\section*{How does the best checkpoint interval of an energy-harvesting microcontroller respond to slower writes, more frequent outages or longer restarts?}

I am modelling a microcontroller that runs on harvested energy. After each stretch of useful work of duration $\tau$ it copies its state into ferroelectric memory, which takes a time $C$. When the supply fails, the run resumes from the last completed copy after a restart of duration $R$ (recharging and reloading).

My assumed values are $C=2$ ms, $R=50$ ms and a mean powered time between failures $1/\lambda=100$ ms. The failures are a Poisson process in powered time, each is detected at once, and none occurs during a restart. A failure during a copy leaves the previous copy intact.

I choose $\tau$ to minimise the long-run elapsed time per unit of useful work. In which direction, and by how much, does the best $\tau$ move if I make one of these changes and leave the rest alone?

\begin{enumerate}
\item[(a)] $C$ becomes four times as long.
\item[(b)] $\lambda$ becomes four times as large.
\item[(c)] $R$ becomes four times as long.
\item[(d)] Failures can also strike during a restart, at the same rate $\lambda$, and each one forces the restart to begin again.
\end{enumerate}

\section*{Answer}

Change (a) lengthens the best interval by a factor below 2. Change (b) shortens it by a factor above 2. Changes (c) and (d) leave it where it is, although they slow the program down. All four statements follow from one formula for the optimum.

\subsection*{The optimum}

A segment is complete after an uninterrupted powered time $T=\tau+C$. Let $E$ be its expected elapsed time, including failed attempts and restarts. The first attempt succeeds with probability $e^{-\lambda T}$. Otherwise it fails at some time $t<T$, and the segment starts afresh after the restart:
\begin{equation}
E=T e^{-\lambda T}+\int_0^T (t+R+E)\,\lambda e^{-\lambda t}\,dt .
\end{equation}
The integral of $t\lambda e^{-\lambda t}$ is $(1-e^{-\lambda T})/\lambda-Te^{-\lambda T}$, so the terms in $Te^{-\lambda T}$ cancel. Solving for $E$ gives
\begin{equation}
E=\left(\frac1\lambda+R\right)\left(e^{\lambda(\tau+C)}-1\right).
\label{eq:E}
\end{equation}

Define the dimensionless quantities $x=\lambda\tau$ and $\varepsilon=\lambda C$. The elapsed time per unit of useful work is
\begin{equation}
S=\frac{E}{\tau}=(1+\lambda R)\,\frac{e^{x+\varepsilon}-1}{x}.
\label{eq:S}
\end{equation}
Its derivative with respect to $x$ has the sign of $g(x)=1-(1-x)e^{x+\varepsilon}$. This function starts at $g(0)=1-e^{\varepsilon}<0$, rises because $g'(x)=xe^{x+\varepsilon}>0$, and reaches $g(1)=1$. Hence $S$ has a single minimum, it lies in $0<x<1$, and there
\begin{equation}
(1-x)e^{x+\varepsilon}=1
\quad\Longleftrightarrow\quad
(x-1)e^{x-1}=-e^{-1-\varepsilon}.
\label{eq:opt}
\end{equation}
Since $-1<x-1<0$, the principal branch $W_0$ of the Lambert function, defined by $We^W=z$ with $W\ge-1$, applies:
\begin{equation}
\tau=\frac{x}{\lambda}=\frac{1+W_0\!\left(-e^{-1-\lambda C}\right)}{\lambda}.
\label{eq:tau}
\end{equation}
Inserting the first form of (\ref{eq:opt}) into (\ref{eq:S}) gives the minimum itself,
\begin{equation}
S_{\min}=\frac{1+\lambda R}{1-x}.
\label{eq:Smin}
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{Restart changes, (c) and (d).} By (\ref{eq:E}), the expected powered time per segment is $(e^{\lambda T}-1)/\lambda$ and the expected number of failures is $e^{\lambda T}-1$. The two are proportional. The interval that minimises powered time per unit of work therefore also minimises the number of restarts per unit of work, and the price of a restart cannot shift it. In (d) the fixed $R$ is replaced by the mean duration of an interruptible restart. That is another constant independent of $\tau$, so the optimum again stays put.

\textbf{Slower copies, (a).} Taking the logarithm of (\ref{eq:opt}) gives
\begin{equation}
\varepsilon=-\ln(1-x)-x=\frac{x^2}{2}+\frac{x^3}{3}+\frac{x^4}{4}+\cdots
\label{eq:series}
\end{equation}
The right side grows with $x$, so a larger $C$ means a longer $\tau$: a dearer copy is spread over more work. For $\lambda C\ll1$ the first term gives the Young interval $\tau\simeq\sqrt{2C/\lambda}$, in which a fourfold $C$ doubles $\tau$. The remaining terms are positive and gain weight as $x$ grows, so the true factor should stay below 2.

To make this precise, use $d\varepsilon/dx=x/(1-x)$ to find the local exponent of $x$ as a function of $\varepsilon$:
\begin{equation}
s=\frac{d\ln x}{d\ln\varepsilon}=\frac{\varepsilon(1-x)}{x^2}
=\frac12-\sum_{k=1}^{\infty}\frac{x^k}{(k+1)(k+2)} .
\label{eq:s}
\end{equation}
The middle expression is positive and the sum is positive, so $0<s<\tfrac12$. Over a fourfold increase of $\varepsilon$, $x$ grows by a factor $r$ with $1<r<4^{1/2}=2$. At fixed $\lambda$, $\tau$ grows by the same $r$.

\textbf{More frequent failures, (b).} The product $\lambda C$ is again four times as large, so $x$ takes the same new value as in (a). Now, however, $\tau=x/\lambda$ is measured against a mean powered time that is four times shorter. The interval changes by $r/4$, which lies between $\tfrac14$ and $\tfrac12$. More work is at risk per unit of time, so the copies must come closer together.

\subsection*{Calculation}

With the assumed values, $\lambda C=0.0200$ and $\lambda R=0.500$. Equation (\ref{eq:tau}) gives $x=0.187$ at the start and $x=0.349$ once $\lambda C$ has quadrupled, so $r=1.86$.

For (d), the mean restart duration follows from (\ref{eq:E}) with $T$ replaced by $R$ and no further restart cost. It is $(e^{\lambda R}-1)/\lambda$. Putting this in place of $R$ turns the factor $1+\lambda R$ in (\ref{eq:Smin}) into $e^{\lambda R}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & best $\tau$ (ms) & ratio to start & $\sqrt{2C/\lambda}$ (ms) & $S_{\min}$\\
\hline
Start & 18.7 & 1 & 20 & 1.84\\
(a) $C\to4C$ & 34.9 & 1.86 & 40 & 2.30\\
(b) $\lambda\to4\lambda$ & 8.71 & 0.466 & 10 & 4.61\\
(c) $R\to4R$ & 18.7 & 1 & 20 & 3.69\\
(d) interruptible restart & 18.7 & 1 & 20 & 2.03\\
\hline
\end{tabular}
\end{center}

The signs and bounds agree with the reasoning. The Young interval exceeds the best $\tau$ in every row, as (\ref{eq:series}) requires: $\varepsilon>x^2/2$ means $x<\sqrt{2\varepsilon}$.

The table also separates two questions that are easily confused: how slow the program becomes, and whether its interval needs retuning. Change (c) raises $S_{\min}$ more than change (a) does, yet calls for no new interval. If you keep the original $\tau$ after the change, (\ref{eq:S}) divided by the new $S_{\min}$ gives an avoidable excess in elapsed time of 6.6\,\% for (a) and 12\,\% for (b). For (c) and (d) the excess is zero.

The minima of the curves for the start, (c) and (d) lie directly above one another at $\tau=18.7$ ms, while the minimum for (a) lies to their right and that for (b) to their left. Plotted is $S$ from (\ref{eq:S}) against $\tau$, with the factor $1+\lambda R$ replaced by $e^{\lambda R}$ for (d). Apart from the change named on each curve, $C=2$ ms, $R=50$ ms and $1/\lambda=100$ ms are held fixed.

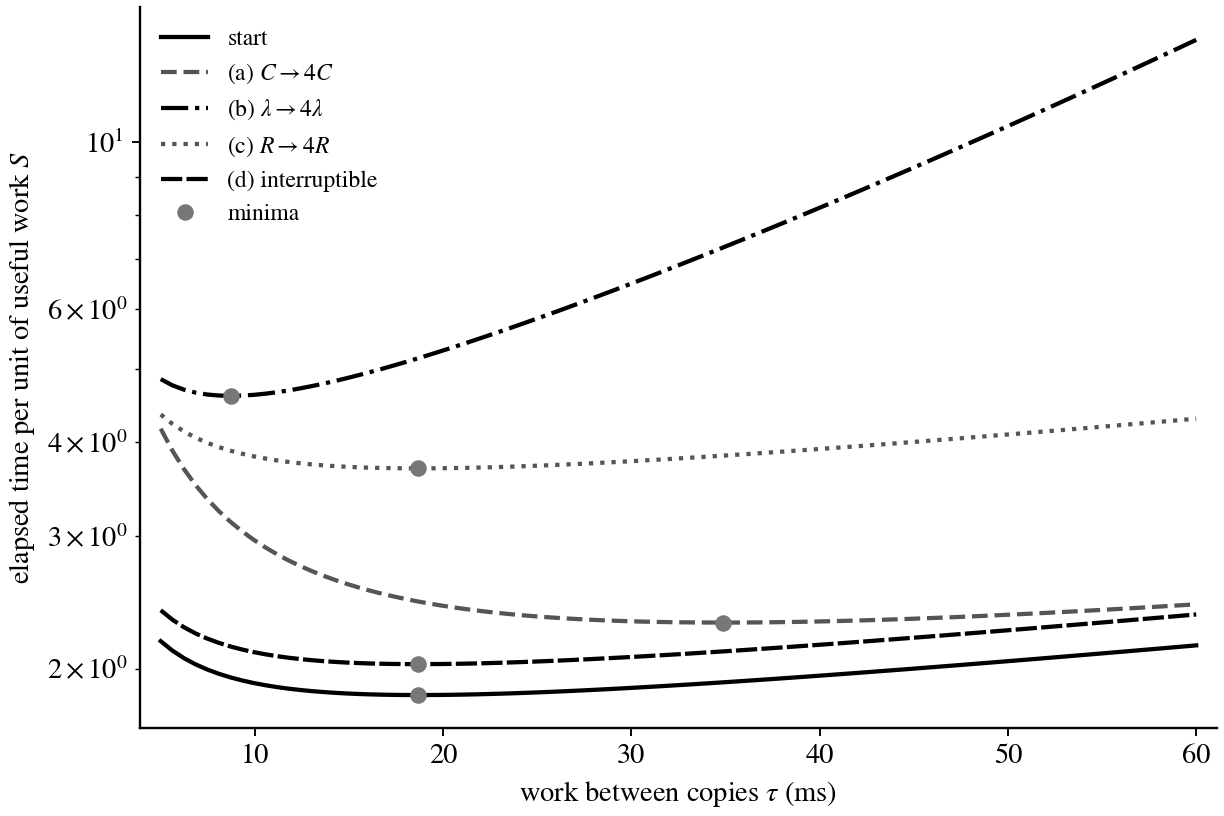

